\section*{Box-in-box overlay: from two gaps to a displacement and its error}

A box-in-box mark consists of an inner box, printed in the upper layer, inside an outer box, which belongs to the lower layer. Two gap widths give the displacement of one layer against the other along $x$. This guide derives that displacement, the error left by biased edges, and the bias that a leaning metal flux produces. At each \textbf{Predict} prompt, write down your answer before reading on.

\section*{1. Premises and signs}

The $x$ axis points to the right on the wafer. The outer box has its left and right edges at $X_L$ and $X_R$, and the inner box has its edges at $x_L$ and $x_R$, with
\begin{equation}
X_L<x_L<x_R<X_R .
\end{equation}
The centre of a box is the midpoint of its two edges. The two centres coincide when the layers are aligned. The displacement $D$ is the inner centre minus the outer centre,
\begin{equation}
D=\frac{x_L+x_R}{2}-\frac{X_L+X_R}{2},
\label{def}
\end{equation}
so $D>0$ means that the inner box sits too far to the right. The gaps are positive lengths:
\begin{equation}
g_L=x_L-X_L,\qquad g_R=X_R-x_R .
\label{gaps}
\end{equation}

\textbf{Predict.} The inner box moves to the right by a distance $D$. By how much does $g_L-g_R$ change?

\section*{2. The displacement from the gaps}

The left gap grows by $D$ and the right gap shrinks by $D$, so their difference changes by $2D$. To confirm this from the definitions, subtract the two gaps in (\ref{gaps}):
\begin{equation}
g_L-g_R=(x_L+x_R)-(X_L+X_R).
\end{equation}
By (\ref{def}) the right side is $2D$. Therefore
\begin{equation}
D=\frac{g_L-g_R}{2}.
\label{main}
\end{equation}
The box widths do not appear in this result. They appear in the sum,
\begin{equation}
g_L+g_R=(X_R-X_L)-(x_R-x_L),
\label{sum}
\end{equation}
which is the outer width minus the inner width and does not depend on $D$.

\section*{3. What biased edges do}

Let each measured gap $m$ differ from the true gap by an additive bias:
\begin{equation}
m_L=g_L+b_L,\qquad m_R=g_R+b_R .
\label{bias}
\end{equation}
A positive bias makes a gap look too wide. The reported displacement $\hat D$ follows from putting the measured gaps into (\ref{main}).

\textbf{Predict.} Which combination of $b_L$ and $b_R$ survives in $\hat D$, and with what factor?

Substitution gives
\begin{equation}
\hat D=\frac{m_L-m_R}{2}=\frac{g_L-g_R}{2}+\frac{b_L-b_R}{2}.
\end{equation}
With the left-right difference $b=b_L-b_R$ this becomes
\begin{equation}
\hat D=D+\frac{b}{2}.
\label{err}
\end{equation}
If $b_L=b_R$, the error vanishes, whatever the common value. If they differ, half of the difference remains, with the sign of $b$.

Can the two measured gaps reveal $b$? Replace the true state by another one with an arbitrary length $\eta$:
\begin{equation}
D\to D-\eta,\qquad b_L\to b_L+\eta,\qquad b_R\to b_R-\eta .
\label{hidden}
\end{equation}
At fixed box widths, $g_L$ falls by $\eta$ and $g_R$ rises by $\eta$. Both measured gaps in (\ref{bias}) stay the same. The two readings therefore cannot separate a displacement from a bias difference, and knowledge of $b$ has to come from elsewhere.

\section*{4. Does turning the wafer help?}

Split each bias into a part fixed to the wafer, $b_L$ or $b_R$, and a part fixed to the image, $c_L$ or $c_R$. The image part is added to whichever gap lies on that side of the image. In the first orientation, wafer left is image left, and
\begin{equation}
\hat D_0=D+\frac{b_L-b_R}{2}+\frac{c_L-c_R}{2}.
\end{equation}
Now turn the wafer by half a turn in its plane and again compute half of the image-left gap minus the image-right gap.

\textbf{Predict.} Which of the three terms change sign?

The wafer's right gap, with its bias $b_R$, now lies on the left of the image. Hence
\begin{equation}
\hat D_\pi=\frac{(g_R+b_R+c_L)-(g_L+b_L+c_R)}{2}
=-D-\frac{b_L-b_R}{2}+\frac{c_L-c_R}{2}.
\end{equation}
The displacement and the wafer-fixed error change sign together, while the image-fixed error does not. Half the difference of the two results is
\begin{equation}
\frac{\hat D_0-\hat D_\pi}{2}=D+\frac{b_L-b_R}{2}.
\label{turn}
\end{equation}
The turn removes the image-fixed error and leaves the wafer-fixed error in full. An asymmetric metal film belongs to the second kind, because it turns with the wafer.

\section*{5. A bias from asymmetric metal coverage}

Let the outer box be a recess with vertical walls at $X_L$ and $X_R$. Aluminium is sputtered over it and forms the visible frame. The inner box is a resist island, printed afterwards on the floor of the recess. The wanted reference is the pair of buried walls, but the microscope sees the metal surface. Further premises are:
\begin{itemize}
\item The reported frame edge is the surface of the wall film at the height of the rim.
\item Atoms travel in straight lines and stay where they land.
\item Film thickness is measured normal to the surface and is set by the flux onto the uncoated shape.
\item The inner edges are located without bias, and the image-fixed biases are zero.
\end{itemize}

Wall films of thickness $t_L$ and $t_R$ move the visible frame edges inward, to $X_L+t_L$ and $X_R-t_R$.

\textbf{Predict.} What are $b_L$ and $b_R$, including their signs?

Each measured gap is too narrow by the film thickness on its own side:
\begin{equation}
b_L=-t_L,\qquad b_R=-t_R .
\end{equation}
Equation (\ref{err}) then gives
\begin{equation}
\hat D-D=\frac{t_R-t_L}{2}.
\label{film}
\end{equation}
A thicker film on the right wall moves the visible frame centre to the left. Seen from that centre, the inner box appears displaced to the right, in agreement with the sign of (\ref{film}).

\section*{6. The thickness difference from the flux}

Let the unit vector of an atom's travel have the component $v_x$ to the right and $v_d>0$ downward. Let $F\,d\Omega$ be the volume of deposited metal carried by directions within the solid angle $d\Omega$, per unit area normal to the travel, during the whole deposition. A surface receives this amount times the cosine of the angle of incidence. On an open horizontal surface the thickness is
\begin{equation}
t_0=\int F\,v_d\,d\Omega .
\label{flat}
\end{equation}
The right wall faces left and catches atoms that move to the right. The left wall catches those that move to the left:
\begin{equation}
t_R=\int F\,\max(0,v_x)\,d\Omega,\qquad
t_L=\int F\,\max(0,-v_x)\,d\Omega .
\label{walls}
\end{equation}
No shadow enters these integrals. An atom that arrives at rim height while moving downward comes from above the rim plane, where the wafer has no obstacle.

\textbf{Predict.} Subtract the two integrals. Do you need the shape of $F$?

For every real $s$, $\max(0,s)-\max(0,-s)=s$. The difference is therefore the net sideways flux:
\begin{equation}
t_R-t_L=\int F\,v_x\,d\Omega .
\end{equation}
Define the lean angle $\theta$ of the net flux in the $x$--vertical plane by
\begin{equation}
\tan\theta=\frac{\int F\,v_x\,d\Omega}{\int F\,v_d\,d\Omega},
\label{lean}
\end{equation}
positive when the net flux leans to the right. With (\ref{flat}) this gives $t_R-t_L=t_0\tan\theta$, and (\ref{film}) becomes
\begin{equation}
\hat D-D=\frac{t_0}{2}\tan\theta .
\label{final}
\end{equation}
Under the stated premises, the open-field thickness and the lean angle fix the overlay error.

\section*{7. Separate wall thicknesses in a fan model}

The individual wall thicknesses do need a shape for $F$. Take a fan of directions in the $x$--vertical plane, with $v_x=\sin\alpha$ and $v_d=\cos\alpha$. Replace $F\,d\Omega$ by $F_0\,d\alpha$, with constant $F_0$ for $\theta-\Phi\le\alpha\le\theta+\Phi$ and zero outside. Let $0\le\theta<\Phi$ and $\theta+\Phi<\pi/2$, so that both walls receive metal and every atom moves downward. The integrals are
\begin{equation}
t_0=F_0\int_{\theta-\Phi}^{\theta+\Phi}\cos\alpha\,d\alpha
=2F_0\sin\Phi\cos\theta ,
\end{equation}
\begin{equation}
t_R=F_0\int_0^{\theta+\Phi}\sin\alpha\,d\alpha
=F_0\,[1-\cos(\Phi+\theta)],
\end{equation}
\begin{equation}
t_L=-F_0\int_{\theta-\Phi}^{0}\sin\alpha\,d\alpha
=F_0\,[1-\cos(\Phi-\theta)].
\end{equation}

\textbf{Predict.} What must $(t_R-t_L)/t_0$ be if the general result holds?

The difference of the cosines gives $t_R-t_L=2F_0\sin\Phi\sin\theta$. Division by $t_0$ gives $\tan\theta$, as required. Eliminating $F_0$ yields
\begin{equation}
t_{R}=t_0\,\frac{1-\cos(\Phi+\theta)}{2\sin\Phi\cos\theta},\qquad
t_{L}=t_0\,\frac{1-\cos(\Phi-\theta)}{2\sin\Phi\cos\theta}.
\label{fan}
\end{equation}

\section*{8. Numerical illustration: an aluminium frame at the wafer edge}

The mark lies near the right edge of the wafer, and the net flux leans outward, to the right. The model has an assumed open-field aluminium thickness $t_0=$ 500 nm, an assumed lean $\theta=$ 4$^\circ$ and an assumed fan half-angle $\Phi=$ 40$^\circ$. The recess is 20000 nm wide and the resist box 10000 nm wide. The made-up gap readings are $m_L=$ 4948 nm and $m_R=$ 4868 nm.

\textbf{Predict.} Will the corrected displacement be larger or smaller than the reported one?

The readings give
\begin{equation}
\hat D=\frac{m_L-m_R}{2}=\mbox{40.0 nm}.
\end{equation}
Equation (\ref{fan}) gives wall films of $t_L=$ 74.5 nm and $t_R=$ 109.4 nm. The gap-bias difference is $b=t_R-t_L=$ 35.0 nm, and the overlay error is
\begin{equation}
\frac{b}{2}=\frac{t_0}{2}\tan\theta=\mbox{17.5 nm}.
\end{equation}
The error is positive, so the correction lowers the result:
\begin{equation}
D=\hat D-\frac{b}{2}=\mbox{22.5 nm}.
\end{equation}

The gap sum provides a check on the total wall coverage. By (\ref{sum}) and (\ref{bias}), the model predicts a measured sum of 9816.1 nm, and the readings add up to 9816.0 nm. The two agree to better than 1 nm. This agreement tests $t_L+t_R$; by (\ref{hidden}) it cannot test the difference that causes the error. The corrected displacement therefore rests on the assumed thickness and lean of this model frame.

Does the overlay error depend on how widely the flux fans out? The plot shows the two wall thicknesses and half their difference against the fan half-angle $\Phi$, with $t_0=$ 500 nm and $\theta=$ 4$^\circ$ held fixed. Both films thicken as the fan widens, but the overlay error stays the same.

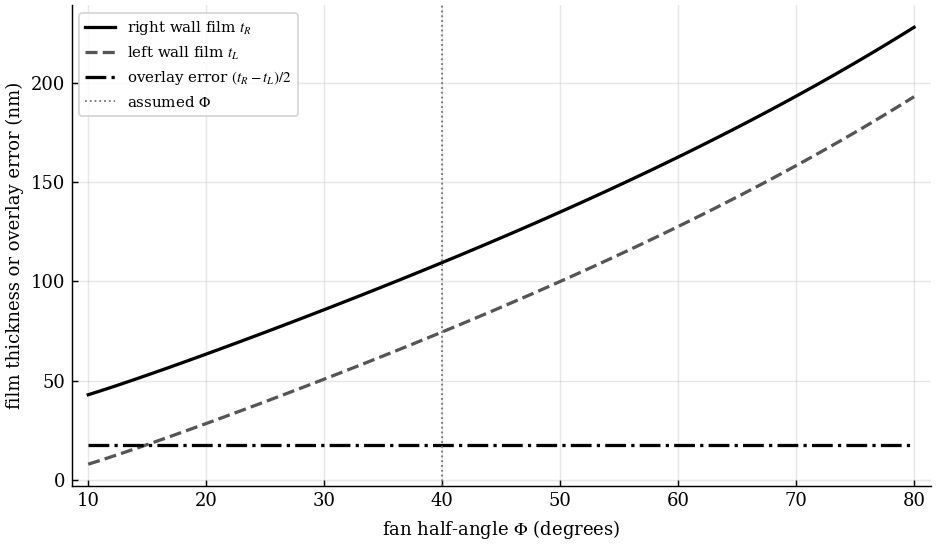

